Current pinch-in during mixed-mode stress of a bipolar transistor

What I want is the lateral current profile under the emitter of an npn transistor when a high collector voltage and a high emitter current act together. Avalanche holes then flow out through the base contacts, and their ohmic drop forward-biases the middle of the emitter more than its edges. I derive the profile, its peak-to-mean ratio, and the ratio as a function of the forced emitter current.

1. Premises and sign conventions

The emitter is a long stripe occupying −h ≤ x ≤ h, so its full width is 2h. Nothing varies along the stripe. Base contacts lie on both sides, are held at the same potential and have equal access resistances.

J(x) is the magnitude of the electron current density that crosses the base and enters the collector junction, before multiplication. V(x) is the local base-emitter junction voltage. K(x) is the lateral hole current in the base per unit stripe length, counted positive towards +x.

I assume the following.

(a) The state is stationary and the temperature T is uniform.
(b) Electrons cross the base vertically, and J = Js exp(qV/kT) with uniform Js. Here q > 0 is the elementary charge and k is Boltzmann's constant. The emitter is an equipotential.
(c) The base under the emitter has a uniform sheet resistance Rs, independent of J.
(d) Each electron entering the collector junction leaves it as M electrons on average. The M − 1 holes created with them are swept into the base. M is uniform and independent of J.
(e) Recombination in the base and hole injection into the emitter together consume a hole current density J/β, with uniform β.

2. Hole balance in the base

Per unit area, the base gains (M − 1)J from the avalanche and loses J/β. The net gain is gJ with

g = M − 1 − 1/β.

I take g > 0, which means M > 1 + 1/β. The case g = 0 is open-base breakdown: there the avalanche supplies just the holes that are consumed, and no base current is needed. With g > 0 the surplus must leave through the contacts, so the terminal base current is reversed.

For a strip between x and x + dx, the outflow K(x + dx) − K(x) equals the net gain gJ dx. Hence

dK/dx = gJ.   (1)

Ohm's law in the base sheet reads

K = −(1/Rs) dV/dx.   (2)

Inserting (2) in (1) gives

d²V/dx² = −Rs g J.   (3)

The right side is negative, so V is strictly concave. The equal contacts must also give equal edge voltages. To see this, let Ra be the access resistance times stripe length on each side, and let Vc be the contact voltage relative to the emitter. The holes leave outwards, so V(h) = Vc + Ra K(h) and V(−h) = Vc − Ra K(−h).

Suppose V had its maximum at x₀. Then K(x₀) = 0 by (2) if x₀ is an interior point. There is such a point: if K had one sign throughout, say K > 0 inside the stripe, V would fall from −h to h. But the contact relations would give V(h) ≥ Vc ≥ V(−h), a contradiction. The mirrored argument excludes K < 0. So an interior maximum exists, and strict concavity makes it unique.

3. Solving for the profile

Let J₀ = J(x₀) be the peak density and define u = ln(J/J₀). Premise (b) gives u = q[V − V(x₀)]/kT, so (3) becomes

d²u/dx² = −κ exp(u),   κ = q Rs g J₀/(kT).   (4)

At the maximum u = 0 and du/dx = 0. I multiply (4) by du/dx and integrate from x₀:

½(du/dx)² = κ[1 − exp(u)].   (5)

To the right of x₀ the slope is negative, because it starts at zero and its derivative is negative. I therefore take the negative root:

du/dx = −√{2κ[1 − exp(u)]}.

The substitution y = exp(−u/2) turns this into a standard integral. It gives dy/dx = −(y/2) du/dx, and exp(u) = 1/y², so

dy/dx = (y/2)√[2κ(1 − 1/y²)] = √(κ/2) √(y² − 1).   (6)

Since u < 0 to the right of x₀, y > 1 there. I can divide by √(y² − 1), integrate from a point just right of x₀, and let that point approach x₀, where y → 1. The result is

arcosh y = √(κ/2)(x − x₀).

With w = √(2/κ) this is y = cosh[(x − x₀)/w]. Equation (4) and the conditions at x₀ are unchanged by reflection about x₀, so the same expression holds on the left. Since J = J₀/y²,

J(x) = J₀ sech²[(x − x₀)/w].

It remains to fix x₀. The integral of (1) from x₀ gives K(x) = gJ₀w tanh[(x − x₀)/w]. If x₀ > 0, the left edge is farther from the peak than the right edge. Then V(−h) < V(h), while −K(−h) > K(h). But the contact relations would make V(−h) ≥ V(h), a contradiction. Reflection excludes x₀ < 0. Thus x₀ = 0 and

J(x) = J₀ sech²(x/w),   w² = 2kT/(q Rs g J₀).   (7)

The current is concentrated at the centre of the stripe. The width w shrinks as J₀ grows, so (7) is not yet an answer in terms of a terminal current.

4. Peak-to-mean ratio

The mean electron current density over the stripe is

Jm = (1/2h) ∫ J dx, taken from −h to h.

The derivative of w tanh(x/w) is sech²(x/w), so the integral equals 2J₀w tanh(h/w). With θ = h/w,

Jm = J₀ tanh(θ)/θ,

and the peak-to-mean ratio P is

P = J₀/Jm = θ coth θ = (h/w) coth(h/w).   (8)

5. Closing the problem for a forced emitter current

The emitter supplies the electron current and the hole current lost to recombination and injection. Its mean current density is therefore

JE = (1 + 1/β)Jm.   (9)

This agrees with the terminal balance: the collector carries MJm, the base terminal carries −gJm inwards, and M − g = 1 + 1/β. Forcing JE thus fixes Jm.

From (7), θ² = h²/w² = q Rs g h² J₀/(2kT). I define a reference density and a load parameter,

J* = 2kT/(q Rs g h²),   λ = Jm/J*.   (10)

Then J₀ = J*θ². Equation (8) gives Jm = J₀ tanh(θ)/θ = J*θ tanh θ, so

θ tanh θ = λ.   (11)

The left side has derivative tanh θ + θ sech²θ, which is positive for θ > 0. It rises from 0 without bound. Each forced current therefore has one positive θ, and hence one profile. The procedure is to compute λ, solve (11), and insert θ in (8).

The load parameter also has a direct electrical reading. The hole current leaving each edge per unit stripe length is K(h) = g h Jm. Hence

λ = Rs h K(h)/(2kT/q).   (12)

It compares the ohmic voltage Rs h K(h) with twice the thermal voltage.

6. Weak and strong pinch-in

For small θ, θ coth θ = 1 + θ²/3 + O(θ⁴) and λ = θ² + O(θ⁴). Therefore

P = 1 + λ/3 + O(λ²).

For large θ, (8) and (11) give P/λ = coth²θ → 1. The peak density J₀ = P Jm then approaches λJm = Jm²/J*. At fixed g, h, Rs and T, doubling the emitter current in this limit quadruples the peak density.

Between the limits P rises steadily, since

dP/dθ = [sinh θ cosh θ − θ]/sinh²θ > 0,

where sinh 2θ > 2θ gives the sign.

7. Turning point of the edge voltage

The voltage at the emitter edge follows from J(h) = Js exp[qV(h)/kT]. By (7) and (10),

J(h) = J*θ² sech²θ.

Its logarithmic derivative is

d ln J(h)/dθ = (2/θ)(1 − θ tanh θ) = (2/θ)(1 − λ).   (13)

With M held fixed, the edge voltage rises with current for λ < 1, reaches a maximum at λ = 1, and falls for λ > 1. Beyond Jm = J* the centre keeps gaining current while the edge density decreases.

At the turning point θ = θc with θc tanh θc = 1, so θc = 1.200. Equation (8) then gives P = θc² = 1.439. By (12), this point is reached when the ohmic voltage Rs h K(h) equals 2kT/q.

An edge voltage below the maximum belongs to two profiles, one on each side of θc, because J(h) tends to zero both for θ → 0 and for θ → ∞. A forced emitter current selects one of them through (11).

8. What this does to the local stress

The avalanche creates (M − 1)J/q electron-hole pairs per unit area and time. Since M is uniform, the pair generation at the centre exceeds its mean by the same factor P.

For a local damage rate of the form D = CJⁿ, with uniform C > 0 and n > 0, the centre rate is P ⁿ times the rate in a uniform profile of equal mean current. If the rate stays constant in time, the centre reaches a chosen local damage in a time shorter by that factor. Equal JE does not imply equal local stress in stripes of different width: at fixed Rs, g and T, λ is proportional to h²Jm.

9. Numerical illustration: an emitter of width 200 nm

I take a model SiGe transistor with an emitter width of 200 nm, so h = 100 nm. The temperature is 300 K and the forced emitter current density is JE = 10⁶ A/cm². The assumed model parameters are Rs = 3000 Ω per square, β = 200 and M = 1.2.

First, the gain: g = M − 1 − 1/β = 0.195. It is positive, so the model device is above open-base breakdown.

Next, the mean electron current density from (9) is Jm = 9.95 × 10⁵ A/cm². With kT/q = 25.9 mV, equation (10) gives J* = 8.84 × 10⁵ A/cm² and

λ = Jm/J* = 1.13.

This exceeds 1, so the operating point lies beyond the turning point of the edge voltage.

Solving θ tanh θ = λ gives θ = 1.30, hence w = h/θ = 76.6 nm. The peak-to-mean ratio is

P = θ coth θ = 1.51.

The central density is J₀ = P Jm = 1.50 × 10⁶ A/cm². The edge density is J₀ sech²θ = 3.84 × 10⁵ A/cm².

Two further numbers describe the pinch-in. The voltage difference between centre and edge follows from the density ratio:

V(0) − V(h) = (2kT/q) ln cosh θ = 35.3 mV.

The central half of the stripe, |x| < h/2, carries the fraction tanh(θ/2)/tanh θ = 66.4 % of the electron current.

The peak at the centre of the stripe grows taller and narrower relative to the mean as the forced current rises. The curves show J/Jm across the emitter for JE = 5 × 10⁵, 1 × 10⁶ and 2 × 10⁶ A/cm², with h, T, Rs, β and M held at the values above. The height of each curve at x = 0 is its peak-to-mean ratio P.

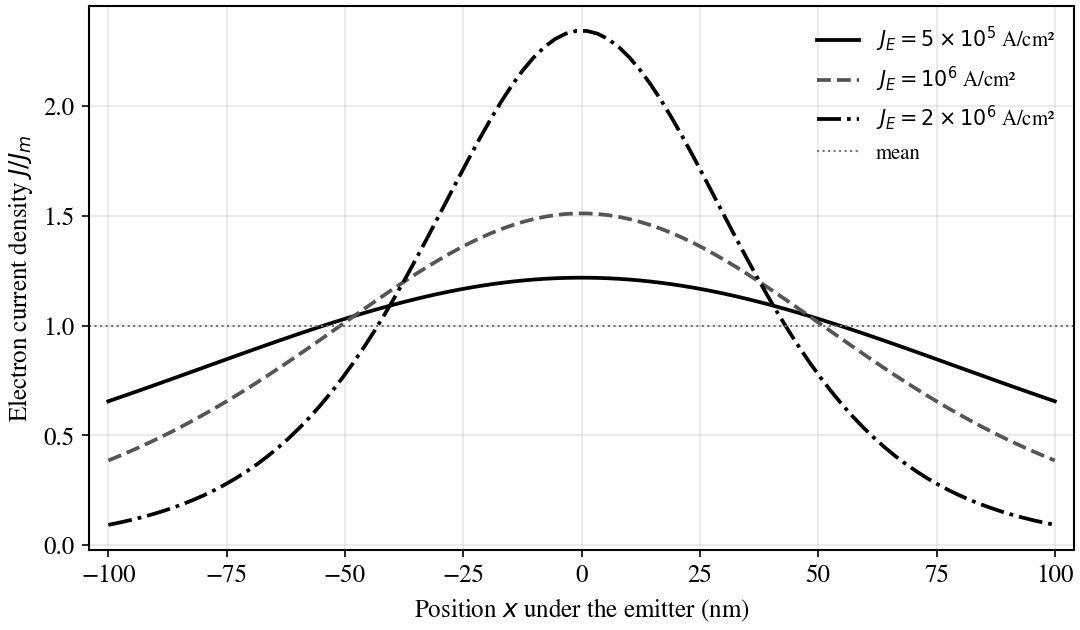

For this model transistor, the local pair generation at the centre is therefore 1.51 times the value inferred from the mean current density.